Dear colleague,

When an atom moves off a centre of inversion, filled orbitals mix with empty ones. This mixing lowers the force constant, which is the pseudo-Jahn–Teller effect, and it also adds to the dynamical charge. In the seven problems below I derive both effects, tie them together by an inequality, and evaluate them for a model of W in cubic WO₃.

My conventions are these. The nuclei are clamped, as in the Born–Oppenheimer separation. The reference geometry has a centre of inversion at the origin, and $Q$ is the displacement of the central atom along $z$, so inversion takes $Q$ into $-Q$. A static uniform field $\mathcal E$ along $z$ may act on the system. Wavefunctions are real, units are SI, and $e>0$ is the elementary charge. A force constant $K$ belongs to an energy $\tfrac12KQ^2$. I expand energies to second order in $Q$ and $\mathcal E$, on the premise that all mixing coefficients are small compared with 1.

## Problem 1. The added covalency

Two normalised orbitals $\phi_1$ and $\phi_2$ have opposite parity at $Q=0$ and energies $\varepsilon_1<\varepsilon_2$. Each is a fixed combination of atomic orbitals that are carried along with their atoms. Find the energy that an electron in the lower orbital gains through mixing at small $Q$.

**Solution.** By inversion symmetry the resonance integral and the overlap integral between the two orbitals are odd in $Q$:

$$H_{12}=H'Q+O(Q^3),\qquad S_{12}=S'Q+O(Q^3).$$

The diagonal elements are even in $Q$. Their $Q^2$ terms are present without any mixing, so I count them in a separate force constant $K_0$ and hold the diagonal elements fixed here. The secular equation $\det(H-\varepsilon S)=0$ becomes

$$(\varepsilon_1-\varepsilon)(\varepsilon_2-\varepsilon)=(H'-\varepsilon S')^2Q^2 .$$

Write $\Delta=\varepsilon_2-\varepsilon_1$. The lower root $\varepsilon_-$ differs from $\varepsilon_1$ at order $Q^2$. You may therefore put $\varepsilon=\varepsilon_1$ in the second factor on the left and in the bracket on the right, which gives

$$\varepsilon_- -\varepsilon_1=-\frac{(H'-\varepsilon_1S')^2}{\varepsilon_2-\varepsilon_1}\,Q^2=-\frac{f^2Q^2}{\Delta},\qquad f\equiv\varepsilon_1S'-H'. \tag{1}$$

This is the energy change per electron, and it cannot be positive. For the orbital $c_1\phi_1+c_2\phi_2$, the second row of the secular system reads $(H'-\varepsilon_1S')Q\,c_1+\Delta\,c_2=0$ to first order. Hence

$$\psi_-=\phi_1+\frac{fQ}{\Delta}\,\phi_2 . \tag{2}$$

The displacement creates a bond between two orbitals that symmetry kept apart at $Q=0$. This is the added covalency. To second order, the part of $\psi_-$ orthogonal to the carried orbital $\phi_1$ has the weight $(fQ/\Delta)^2$.

## Problem 2. The zero of energy and the occupation

Show that (1) does not depend on the zero of energy. Then find what happens if both orbitals are filled.

**Solution.** Adding a constant $C$ to the Hamiltonian adds $CS$ to its matrix. Thus $\varepsilon_1\to\varepsilon_1+C$ and $H'\to H'+CS'$, while $f$ and $\Delta$ stay the same. For $S'\neq0$ the derivative $H'$ by itself changes with the zero of energy, so the coupling cannot be $H'$ alone.

The argument of Problem 1, applied to the upper root, gives

$$\varepsilon_+-\varepsilon_2=+\frac{(H'-\varepsilon_2S')^2}{\Delta}\,Q^2 .$$

In the sum of the two shifts the gap cancels:

$$\varepsilon_-+\varepsilon_+-\varepsilon_1-\varepsilon_2=S'\left[(\varepsilon_1+\varepsilon_2)S'-2H'\right]Q^2 .$$

The sum of the roots equals $\mathrm{Tr}(S^{-1}H)$. This trace is also the energy, per spin direction, of the Slater determinant built from the unmixed $\phi_1$ and $\phi_2$, because mixing filled orbitals among themselves leaves a normalised determinant unchanged. I therefore count this term in $K_0$ as well. In a closed-shell system the gain (1) comes from pairs of one filled and one empty orbital.

## Problem 3. State mixing and the dipole derivative

Now take many-electron eigenstates $|n\rangle$ of a Hamiltonian $\hat H_0$, with energies $E_n$ and a nondegenerate ground state $|0\rangle$. To second order let

$$\hat H=\hat H_0-\hat FQ+\tfrac12\hat GQ^2-\mathcal E\,(\hat d+Z_0Q).$$

Here $\hat F=-\partial\hat H/\partial Q$ is the force operator and $\hat G=\partial^2\hat H/\partial Q^2$, both at $Q=\mathcal E=0$. The operator $\hat d$ is the $z$ component of the dipole at $Q=0$, and $Z_0$ is the charge of the displaced nucleus. Find the force constant, the dipole derivative and the polarisability.

**Solution.** The ground state has a definite parity, and $\hat F$ and $\hat d$ are odd, so $F_{00}=d_{00}=0$. With $K_0=G_{00}$, second-order perturbation theory gives

$$E=E_0+\tfrac12K_0Q^2-Z_0Q\mathcal E-\sum_{n\ne0}\frac{(F_{n0}Q+d_{n0}\mathcal E)^2}{E_n-E_0}.$$

Expand the square and collect the terms:

$$E=E_0+\tfrac12(K_0+K_v)Q^2-(Z_0+\delta Z)\,Q\mathcal E-\tfrac12\alpha\mathcal E^2, \tag{3}$$

where

$$K_v=-2\sum_{n\ne0}\frac{F_{n0}^2}{E_n-E_0},\qquad \delta Z=2\sum_{n\ne0}\frac{d_{0n}F_{n0}}{E_n-E_0},\qquad \alpha=2\sum_{n\ne0}\frac{d_{0n}^2}{E_n-E_0}. \tag{4}$$

The dipole moment is $-\partial E/\partial\mathcal E=(Z_0+\delta Z)Q+\alpha\mathcal E$. Its derivative with respect to $Q$ at zero field is the dynamical charge $Z^*=Z_0+\delta Z$, and $\alpha$ is the electronic polarisability at clamped nuclei. The force is $-\partial E/\partial Q=-(K_0+K_v)Q+Z^*\mathcal E$, so you obtain the same $Z^*$ from the dipole per displacement and from the force per field.

The vibronic force constant $K_v$ cannot be positive, and the central position is unstable when $|K_v|>K_0$. The plus sign of $\delta Z$ in (4) belongs to my choice of $\hat F$ as the force. If you use matrix elements of $+\partial\hat H/\partial Q$ in its place, that formula takes a minus sign.

## Problem 4. The bound

Prove that $\delta Z^2\le\alpha|K_v|$, find the condition for equality, and draw the consequence for stability. Take $\alpha>0$ and all three sums finite.

**Solution.** All excitation energies are positive, so we can define two real vectors with components

$$x_n=d_{n0}\sqrt{\frac{2}{E_n-E_0}},\qquad y_n=F_{n0}\sqrt{\frac{2}{E_n-E_0}} .$$

By (4), $\alpha=x\cdot x$, $|K_v|=y\cdot y$ and $\delta Z=x\cdot y$. Lagrange's identity then reads

$$\alpha|K_v|-\delta Z^2=\sum_{n<k}(x_ny_k-x_ky_n)^2 . \tag{5}$$

The right side is a sum of squares, and therefore

$$\delta Z^2\le\alpha\,|K_v| . \tag{6}$$

For two levels, a ground state and one excited state, the sum in (5) is empty and (6) is an equality. With more levels, equality requires $F_{n0}=\lambda d_{n0}$ with one common $\lambda$ for all $n$. The displacement then mixes the states just as a field $\lambda Q$ would.

For the total force constant $K=K_0+K_v$, the bound gives

$$K\le K_0-\frac{\delta Z^2}{\alpha}. \tag{7}$$

Thus $\delta Z^2>\alpha K_0$ is sufficient for an instability, and a site with $K>0$ must have $\delta Z^2<\alpha K_0$. You cannot reverse the inference. Two excited states with $x\propto(1,1)$ and $y\propto(1,-1)$ give $\delta Z=0$ however large $|K_v|$ is.

## Problem 5. The bound for orbitals that move with the atoms

Return to the carried, overlapping orbitals of Problem 1. Put two independent electrons in $\phi_1$ and leave $\phi_2$ empty. Find the mixing contributions to the force constant, the charge and the polarisability.

**Solution.** The field adds $-\mathcal E\hat d$ to the one-electron Hamiltonian, with $\hat d=-ez$. The diagonal dipole elements are odd in $Q$, so they supply an energy of order $Q\mathcal E$ that involves no mixing. The off-diagonal element of the secular system becomes, to first order,

$$H_{12}-\varepsilon_1S_{12}=-(fQ+d_{12}\mathcal E).$$

Repeating Problem 1 gives an energy change $-(fQ+d_{12}\mathcal E)^2/\Delta$ per electron. Multiply by two and compare with (3):

$$K_v=-\frac{4f^2}{\Delta},\qquad \delta Z=\frac{4d_{12}f}{\Delta},\qquad \alpha=\frac{4d_{12}^2}{\Delta}. \tag{8}$$

These are the expressions (4) for a single excited state with $F_{n0}=\sqrt2\,f$ and $d_{n0}=\sqrt2\,d_{12}$. One pair of orbitals thus satisfies (6) with equality, overlap included. At second order the contributions of several filled–empty pairs add, so (5), (6) and (7) hold for their sums.

The reference has changed, however. Here $Z_0$ is the dipole derivative of the ion cores together with the determinant of the carried, unmixed filled orbitals. Likewise $K_0$ is the curvature of the energy of that state, including the repulsion of the cores. From now on I call $\delta Z=Z^*-Z_0$, with this $Z_0$, the anomalous dynamical charge. When you use (6), take $\delta Z$ and $K_v$ from the same reference.

## Problem 6. An O–W–O unit of cubic WO₃

Take cubic WO₃ to be a simple cubic lattice of W atoms with an O atom at the middle of each edge. Count the O 2p shells as filled and the W 5d shell as empty before bonding. My model keeps one W at $z=Q$ and its two axial O neighbours at $z=\pm R$, with independent electrons. All other atoms are represented by their share of $K_0$.

There is one σ channel, $5d_{z^2}$ with $2p_z$, and there are two equivalent π channels, $5d_{xz}$ with $2p_x$ and $5d_{yz}$ with $2p_y$. They differ in symmetry about the $z$ axis, so neither $Q$ nor $\mathcal E$ connects them. Each channel holds four electrons in three orbitals: an even tungsten orbital $w$ and two oxygen orbitals $p_\pm$, with phases such that inversion interchanges $p_+$ and $p_-$. Assume the following.

- The site energies are $\varepsilon_p$ and $\varepsilon_w=\varepsilon_p+D$, independent of $Q$. There is no O–O resonance or overlap integral.
- A W–O bond of length $r$ has the resonance integral $h(R/r)^m$ and the overlap $s(R/r)^m$, with $m>0$, $0\le s<1/\sqrt2$ and $\tau\equiv h-\varepsilon_ps<0$.
- The matrix element of $z$ between two atomic orbitals is their overlap times the coordinate of the midpoint of their centres.

Find $K_v$, $\delta Z$ and $\alpha$ for one channel.

**Solution.** Form the even and odd combinations $g=(p_++p_-)/\sqrt2$ and $u=(p_+-p_-)/\sqrt2$. At $Q=0$ the odd orbital $u$ is nonbonding, with energy $\varepsilon_p$. The even orbitals $g$ and $w$ have the resonance integral $\sqrt2\,h$ and the overlap $\sqrt2\,s$. For an even level at $\varepsilon_p+\Delta$, their secular equation is

$$\Delta(\Delta-D)=2(\tau-s\Delta)^2 .$$

The product of its roots, $-2\tau^2/(1-2s^2)$, is negative. A bonding orbital $b$ therefore lies below $u$, and an antibonding orbital $a$ lies above it by

$$\Delta=\frac{B+\sqrt{B^2+8(1-2s^2)\tau^2}}{2(1-2s^2)},\qquad B=D-4\tau s. \tag{9}$$

The secular system and the normalisation give, with $c>0$,

$$a=c\,(w+\rho g),\qquad \rho=\sqrt2\left(\frac{\tau}{\Delta}-s\right),\qquad c^2=\frac{1}{1+\rho^2+2\sqrt2\,s\rho}.$$

The four electrons fill $b$ and $u$. By Problem 2, mixing between these two gains nothing. The orbitals $b$ and $a$ have the same parity, so they have no coupling of first order in $Q$ or $\mathcal E$. This leaves one active pair, $\phi_1=u$ and $\phi_2=a$.

The bond lengths are $R\mp Q$, so the integrals of the two bonds change by the factors $1\pm mQ/R$. For the pair $u,a$ this gives

$$H'=\frac{\sqrt2\,mc\,h}{R},\qquad S'=\frac{\sqrt2\,mc\,s}{R},\qquad f=\frac{\sqrt2\,mc\,|\tau|}{R}.$$

The midpoint rule gives $z_{ug}=R$ and $z_{uw}=sR/\sqrt2$ at $Q=0$. Hence

$$d_{12}=-ecR\left(\rho+\frac{s}{\sqrt2}\right)=\sqrt2\,ecR\,\eta,\qquad \eta\equiv\frac s2+\frac{|\tau|}{\Delta}.$$

Insert these in (8):

$$K_v=-\frac{8m^2c^2\tau^2}{R^2\Delta},\qquad \delta Z=\frac{8e\,mc^2|\tau|\,\eta}{\Delta},\qquad \alpha=\frac{8e^2c^2R^2\eta^2}{\Delta}. \tag{10}$$

The anomalous charge is positive, and you can read the reason from (2). For $Q>0$ the admixture of $a$, in which $\rho<0$, reduces the weight on $p_+$ and raises that on $p_-$. Electrons pass from the oxygen that W approaches to the one it leaves. They move against the displacement and so add a dipole along it.

## Problem 7. Numbers for the tungsten site

Take these assumed parameters of the model: $R$ = 1.9 Å, $\varepsilon_p$ = −10 eV, $\varepsilon_w$ = −6 eV and $m$ = 3.5. For the σ channel assume $h$ = −4.5 eV and $s$ = 0.15, and for each π channel $h$ = −2.5 eV and $s$ = 0.1. Assume also $K_0$ = 40 eV/Å$^2$. Find the added covalency at $Q$ = 0.1 Å, the anomalous charge, the tightness of the bound, and the stability of the central position.

**Solution.** Equations (9) and (10) give the following values, which belong to the model and rest on its assumed parameters.

| Quantity | σ channel | Each π channel | Sum of three channels |
|---|---|---|---|
| $\tau$ (eV) | −3 | −1.50 | |
| $\Delta$ (eV) | 8.33 | 5.52 | |
| $c^2$ | 0.824 | 0.887 | |
| $\eta$ | 0.435 | 0.321 | |
| $K_v$ (eV/Å$^2$) | −24.1 | −9.81 | −43.8 |
| $\delta Z/e$ | 3.61 | 2.17 | 7.95 |
| $\alpha/4\pi\varepsilon_0$ (Å$^3$) | 7.77 | 6.90 | 21.6 |

At the stated displacement, the second-order energy gain from added covalency is $\tfrac12|K_v|Q^2$ = 0.219 eV. Each channel places $2(fQ/\Delta)^2=|K_v|Q^2/2\Delta$ electrons in the part of its antibonding orbital orthogonal to the carried filled orbitals, which makes 0.032 electrons in all. The accompanying dipole is of first order in $Q$ and corresponds to an anomalous charge of 7.95 $e$. The σ channel supplies more than half of the softening, while the two π channels together supply more than half of the charge.

Each channel by itself satisfies (6) with equality, but with its own ratio

$$\lambda=\frac{f}{d_{12}}=\frac{m|\tau|}{eR^2\eta}.$$

Here $\lambda_\sigma$ = 6.69 V/Å$^2$ and $\lambda_\pi$ = 4.52 V/Å$^2$. Since these differ, the inequality is strict for the sum. In (5) the term between the two π channels vanishes, and the two σ–π terms give

$$|K_v|-\frac{\delta Z^2}{\alpha}=\frac{2\alpha_\sigma\alpha_\pi(\lambda_\sigma-\lambda_\pi)^2}{\alpha},$$

where $\alpha_\pi$ refers to one π channel. This difference is 1.6 eV/Å$^2$, and the lower bound itself is $\delta Z^2/\alpha$ = 42.1 eV/Å$^2$.

The bound exceeds the assumed $K_0$, so (7) already shows that the central position of W is unstable in this model, with $K\le$ −2.1 eV/Å$^2$. The full sum gives $K$ = −3.8 eV/Å$^2$. In this unit $\delta Z^2/\alpha$ amounts to 96 per cent of the pseudo-Jahn–Teller softening $|K_v|$.

The plot below shows $K$ and its upper bound (7) as functions of $\varepsilon_w$, with $\varepsilon_p$ = −10 eV, $K_0$ = 40 eV/Å$^2$ and the other assumed parameters held fixed. Raising the tungsten level widens the gaps and weakens the mixing, so the central position eventually becomes stable. Between the zeros of the two curves you see a narrow range in which the site is unstable although the bound is still positive: the condition $\delta Z^2>\alpha K_0$ is sufficient, but not necessary.

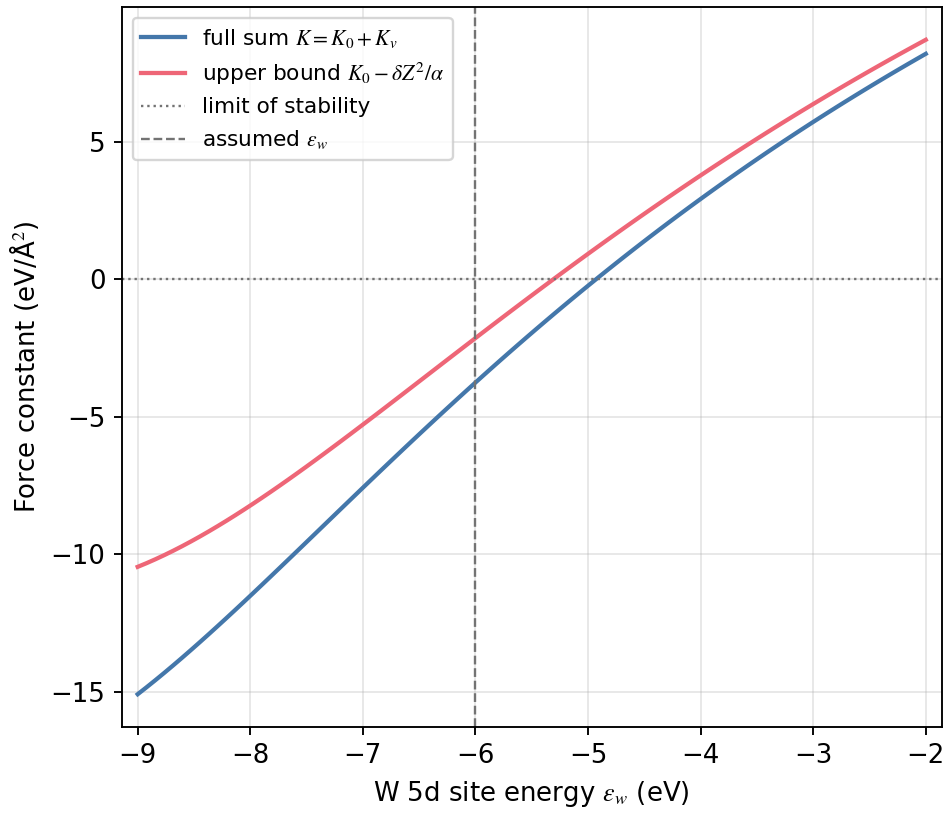

